# The range of the parabolic band formula

Near the bottom of a band, the density of states is often taken from a parabola. Here that formula is tested on the simple cubic tight-binding band with nearest-neighbour hopping $t=1$ eV, which runs from $-6$ to $+6$ eV. The magenta curve interpolates the same band linearly in tetrahedra, with $n=8$ mesh divisions per axis. Densities are per spin, normalized to one state.

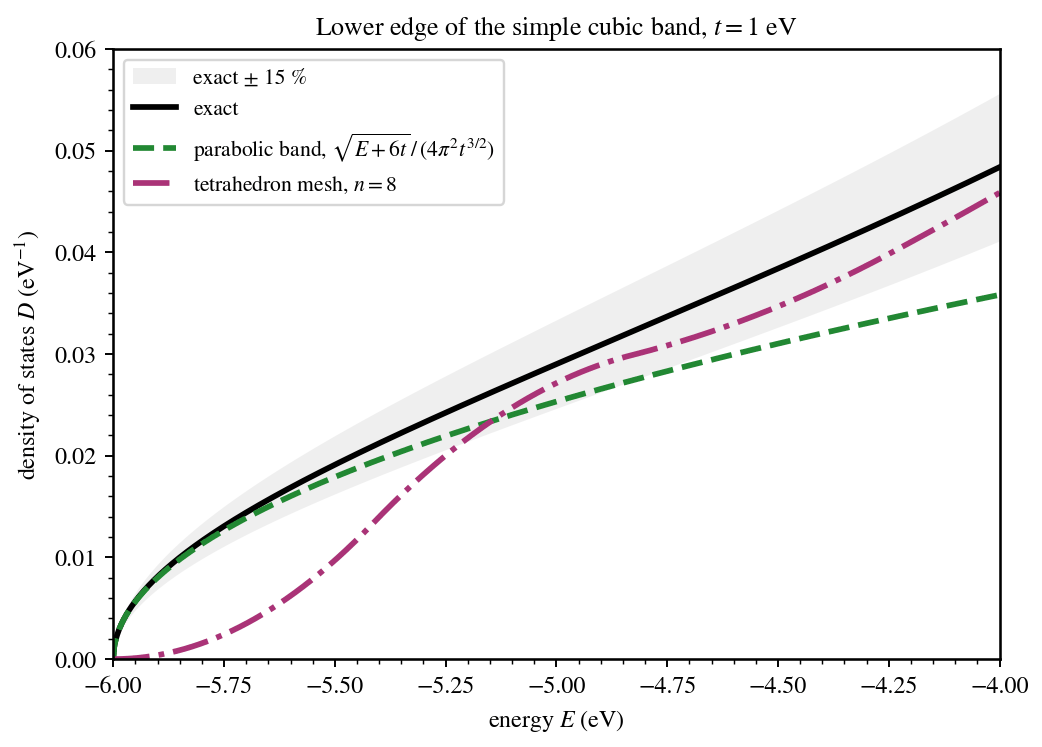

**1. How far does the parabola stay within 15 %?**

The green curve leaves the grey region near $-4.8$ eV. The formula therefore serves for about $1.2t$ above the edge, a tenth of the full bandwidth.

**2. Where should one switch from the parabola to this mesh?**

At the crossing of the green and magenta curves. Both lie below the black curve, so the higher of the two is the more accurate. At the crossing both are already inside the grey region, so the switch keeps the 15 % tolerance.

**3. Why does the mesh fail just where the parabola is best?**

The density of states scales as the area of the constant-energy surface divided by the band gradient. At a parabolic minimum, with $x=(E+6t)/t$, these go as $x$ and $\sqrt{x}$, giving $\sqrt{x}$. Linear interpolation makes the minimum a pointed tip: the gradient in each tetrahedron is constant and the area grows as $x^2$. Hence the flat magenta start.

**4. Can one correction carry the parabola across the whole plot?**

Yes, at this tolerance. With $q_i$ the wavevector components times the lattice constant, the next term of the cosines gives

$$x=q^2-\tfrac1{12}\sum_i q_i^4 .$$

The directional average of $\sum_i q_i^4/q^4$ is $3/5$, so the enclosed volume goes as $x^{3/2}(1+3x/40)$. Differentiating multiplies the parabolic density by $1+x/8$. At the right edge, $x=2$ lifts the green value from $0.036$ to $0.045$ eV⁻¹; compare that with the black curve and the grey limit there.